# Roughness loss of a slab mode with exponential correlation

Dear colleague,

The radiation loss that a rough wall inflicts on a weakly confined slab mode has a closed form when the roughness correlation is exponential. With $b=\beta L_c$ and $\kappa=n_2k_0L_c$, the power attenuation coefficient per wall is

$$\alpha=\frac{k_0^4(n_1^2-n_2^2)^2\,\phi(d)^2\,\sigma^2L_c}{2\beta}\;\mathrm{Im}\left\{\left[(b-i)^2-\kappa^2\right]^{-1/2}\right\},$$

where the square root has a positive real part. Below I derive it, extract its limits, and evaluate it for a nitride slab with a correlation length of 2 µm.

## Premises and conventions

1. The slab has core index $n_1$ for $|x|<d$ and cladding index $n_2<n_1$ outside. Both are real. Light travels along $z$, and nothing depends on $y$, including the roughness.
2. Fields vary as $e^{-i\omega t}$, and $k_0=\omega/c$. The guided mode is TE, $E_0=\phi(x)e^{i\beta z}$, with real $\phi$ and $\int\phi^2dx=1$. Thus $\phi^2$ is an inverse length.
3. The wall at $x=d$ is displaced to $x=d+f(z)$. The displacement has zero mean, is statistically stationary, and obeys $\langle f(z)f(z+u)\rangle=R(u)=\sigma^2e^{-|u|/L_c}$.
4. The scattered field is kept to first order in $f$.
5. Confinement is weak in this sense: the scattered field is computed as if the index were $n_2$ everywhere.
6. The radiated power is drawn from the guided mode, so $dP/dz=-\alpha P$. Reflection into the backward guided mode is a separate channel and is not counted in $\alpha$.

Write $\Delta=n_1^2-n_2^2$ and $k_2=n_2k_0$.

## From the rough wall to a line of sources

Where $f>0$, core material replaces cladding and $n^2$ rises by $\Delta$ in a strip of width $f$. Where $f<0$, it falls by $\Delta$ in a strip of width $|f|$. For any continuous function $g(x)$, the integral of $\delta(n^2)\,g$ across the wall is therefore $\Delta f g(d)$ to first order. Since $E_y$ is continuous at the wall, we may write

$$\delta(n^2)=\Delta\,f(z)\,\delta(x-d).$$

Insert $E_0+E_s$ into the scalar wave equation for $E_y$. Premises 4 and 5 give

$$(\nabla^2+k_2^2)E_s=-S,\qquad S=k_0^2\Delta\,\phi(d)\,f(z)\,e^{i\beta z}\,\delta(x-d).$$

Let the roughness occupy a length $L$ for now. The outgoing solution is $E_s=\int G\,S'\,dx'dz'$, where $G=\tfrac{i}{4}H_0^{(1)}(k_2r)$ and $r$ is the distance between source and observer.

## The radiated power

For a TE field the time-averaged Poynting vector is $\mathrm{Im}(E^*\nabla E)/(2\omega\mu_0)$. The guided power per unit length in $y$ is thus $P_0=\beta/(2\omega\mu_0)$.

The scattered flux through a distant closed contour follows from the divergence theorem. The term $k_2^2|E_s|^2$ is real and drops out:

$$2\omega\mu_0P_s=\int\mathrm{Im}(E_s^*\nabla^2E_s)\,dx\,dz=\int\mathrm{Im}(S^*E_s)\,dx\,dz.$$

Because $G$ is symmetric in its two points, its real part contributes a real number to $\int\!\int S^*GS'$. What remains is $\mathrm{Im}\,G=\tfrac14J_0(k_2r)$. Both points lie on the same wall, so $r=|z-z'|$ and

$$\frac{P_s}{P_0}=\frac{k_0^4\Delta^2\phi(d)^2}{4\beta}\int_0^L\!\!\int_0^L f(z)f(z')\,J_0(k_2|z-z'|)\,e^{-i\beta(z-z')}\,dz\,dz'.$$

Now average over the roughness. With $u=z-z'$, the double integral becomes $\int_{-L}^{L}(L-|u|)R(u)J_0(k_2|u|)\cos(\beta u)\,du$; the sine part vanishes by parity. Divide by $L$ and let $L\to\infty$. The term with $|u|/L$ vanishes because $|u|R(u)$ is integrable. Hence

$$\alpha=\frac{k_0^4\Delta^2\phi(d)^2}{2\beta}\int_0^\infty R(u)\,J_0(k_2u)\cos(\beta u)\,du.$$

The factor changed from 4 to 2 because the integrand is even.

You can check this prefactor by counting the power in the far field. There $|G|^2\to1/(8\pi k_2r)$, and the radial flux density is $k_2|E_s|^2/(2\omega\mu_0)$. A wave leaving at angle $\theta$ to the $z$ axis samples the roughness at spatial frequency $\beta-k_2\cos\theta$. Summing over both half-planes gives

$$\alpha=\frac{k_0^4\Delta^2\phi(d)^2}{4\pi\beta}\int_0^\pi\tilde R(\beta-k_2\cos\theta)\,d\theta,\qquad \tilde R(K)=\frac{2\sigma^2L_c}{1+K^2L_c^2}.$$

Here $\tilde R(K)=\int R(u)e^{-iKu}du$. The identity $J_0(k_2u)=\pi^{-1}\int_0^\pi\cos(k_2u\cos\theta)\,d\theta$ turns this expression into the previous one.

## The exponential correlation

We need a Laplace transform. For real $p>0$, the same representation of $J_0$ gives

$$\int_0^\infty e^{-pu}J_0(k_2u)\,du=\frac1\pi\int_0^\pi\frac{p\,d\theta}{p^2+k_2^2\cos^2\theta}=\frac{1}{\sqrt{p^2+k_2^2}},$$

where the last step uses the substitution $\tan\theta$. Both ends are analytic for $\mathrm{Re}\,p>0$: there $p^2+k_2^2$ never reaches the negative real axis or zero. The result therefore holds throughout that half-plane, with the root of positive real part.

Choose $p=1/L_c+i\beta$ and take the real part to recover the cosine. Since $pL_c=1+ib=i(b-i)$,

$$(pL_c)^2+\kappa^2=-Q,\qquad Q=(b-i)^2-\kappa^2=b^2-\kappa^2-1-2ib.$$

The sign of the root needs care. $Q$ lies in the lower half-plane, so $\sqrt Q$, taken with positive real part, has a negative imaginary part. Then $i\sqrt Q$ has a positive real part, which identifies it as $\sqrt{-Q}$. It follows that

$$\int_0^\infty e^{-u/L_c}J_0(k_2u)\cos(\beta u)\,du=L_c\,\mathrm{Re}\frac{1}{i\sqrt Q}=L_c\,\mathrm{Im}\,Q^{-1/2}.$$

Multiplication by $\sigma^2$ and the prefactor gives the formula at the head of this letter.

For a spreadsheet without complex numbers, set $A=1+\kappa^2-b^2$ and $Z=\sqrt{A^2+4b^2}$. Then $-Q=A+2ib$ and

$$\mathrm{Im}\,Q^{-1/2}=\frac{1}{Z}\sqrt{\frac{Z+A}{2}}.$$

## Short, long and worst correlation lengths

Hold the mode and $\sigma$ fixed, and let $q=\sqrt{\beta^2-k_2^2}$ be the decay constant of the mode in the cladding.

**Short correlation.** As $L_c\to0$, $Q\to-1$ from the lower half-plane. Thus $\sqrt Q\to-i$, $\mathrm{Im}\,Q^{-1/2}\to1$, and

$$\alpha\to\frac{k_0^4\Delta^2\phi(d)^2\sigma^2}{2\beta}\,L_c.$$

**Long correlation.** As $L_c\to\infty$, $Q=q^2L_c^2-2i\beta L_c-1$ is dominated by its first term. Expansion gives $\mathrm{Im}\,Q^{-1/2}\to\beta/(q^3L_c^2)$, so

$$\alpha\to\frac{k_0^4\Delta^2\phi(d)^2\sigma^2}{2q^3L_c}.$$

**The maximum between them.** Factor $Q=(b-\kappa-i)(b+\kappa-i)$. Both factors lie in the fourth quadrant, so the root of the product is the product of the roots. Let $(\beta+k_2)L_c\to\infty$ while $t=(\beta-k_2)L_c$ stays fixed. The second factor then tends to $(\beta+k_2)L_c$ in ratio, and

$$qL_c\,\mathrm{Im}\,Q^{-1/2}\to\sqrt t\;\mathrm{Im}\,(t-i)^{-1/2}=\sqrt{\cos\vartheta}\,\sin\frac{\vartheta}{2},\qquad t=\cot\vartheta.$$

The square of the right side is $\tfrac12\cos\vartheta(1-\cos\vartheta)$, which peaks at $\cos\vartheta=\tfrac12$. In this limit the most harmful correlation length is

$$L_c^{\max}=\frac{1}{\sqrt3\,(\beta-k_2)}.$$

Weaker confinement brings $\beta$ closer to $k_2$ and moves this maximum to longer $L_c$.

## A model nitride slab

Take a vacuum wavelength of 1550 nm and $L_c=$ 2 µm. The other parameters are assumed for a model nitride slab: $n_1=$ 2.0, $n_2=$ 1.45, thickness $2d=$ 100 nm and $\sigma=$ 0.5 nm. The losses below belong to this model.

For the fundamental TE mode, $\phi\propto\cos(hx)$ in the core, with $h^2=n_1^2k_0^2-\beta^2$. Continuity of $\phi$ and $\phi'$ requires $h\tan(hd)=q$. Since $h^2+q^2=k_0^2\Delta$, this becomes

$$\cos(hd)=\frac{hd}{V},\qquad V=k_0d\sqrt\Delta,\qquad 0<hd<\frac{\pi}{2}.$$

Normalisation, simplified with the same condition, gives

$$\phi(d)^2=\frac{\cos^2(hd)}{d+1/q}.$$

The steps are then:

| Quantity | Value |
|---|---|
| $V$ | 0.279 |
| $hd$ | 0.269 |
| $q$ | 1.48 µm⁻¹ |
| $\beta$ | 6.062 µm⁻¹ |
| $k_2$ | 5.878 µm⁻¹ |
| $\phi(d)^2$ | 1.28 µm⁻¹ |
| $b$ | 12.12 |
| $\kappa$ | 11.76 |
| $\mathrm{Im}\,Q^{-1/2}$ | 0.117 |

The closed form yields $\alpha=$ 0.0601 cm⁻¹ per wall. In decibels, $10\alpha/\ln10$ gives 0.261 dB/cm. If the two walls have equal statistics and are mutually uncorrelated, their cross term averages to zero and their losses add to 0.522 dB/cm.

Neither limiting law may be used here. At this $L_c$ the short-correlation law returns 8.57 times the closed-form loss, and the long-correlation law returns 3.97 times it. The weak-confinement estimate puts the maximum at 3.13 µm, while numerical maximisation of the closed form puts it at 3.07 µm. The model slab therefore sits on the short side of the maximum: at fixed $\sigma$, a modest increase of $L_c$ towards that value raises the loss.

$L_c$ is varied in the plot of the loss per wall, with the slab, the wavelength of 1550 nm and $\sigma=$ 0.5 nm held fixed. The closed form approaches the short-correlation law at one end and the long-correlation law at the other. Around the maximum it lies well below both, and the vertical line marks the model slab at $L_c=$ 2 µm, just to the left of the peak.

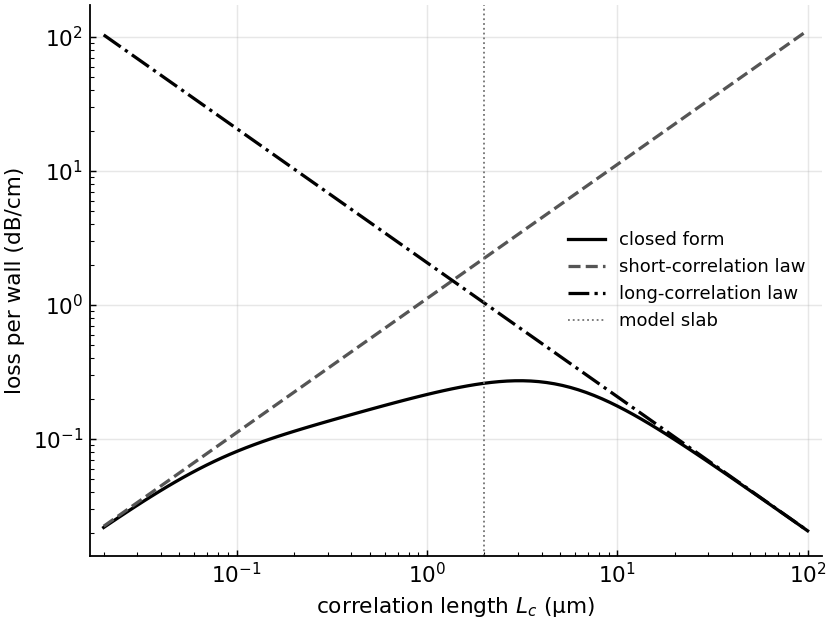

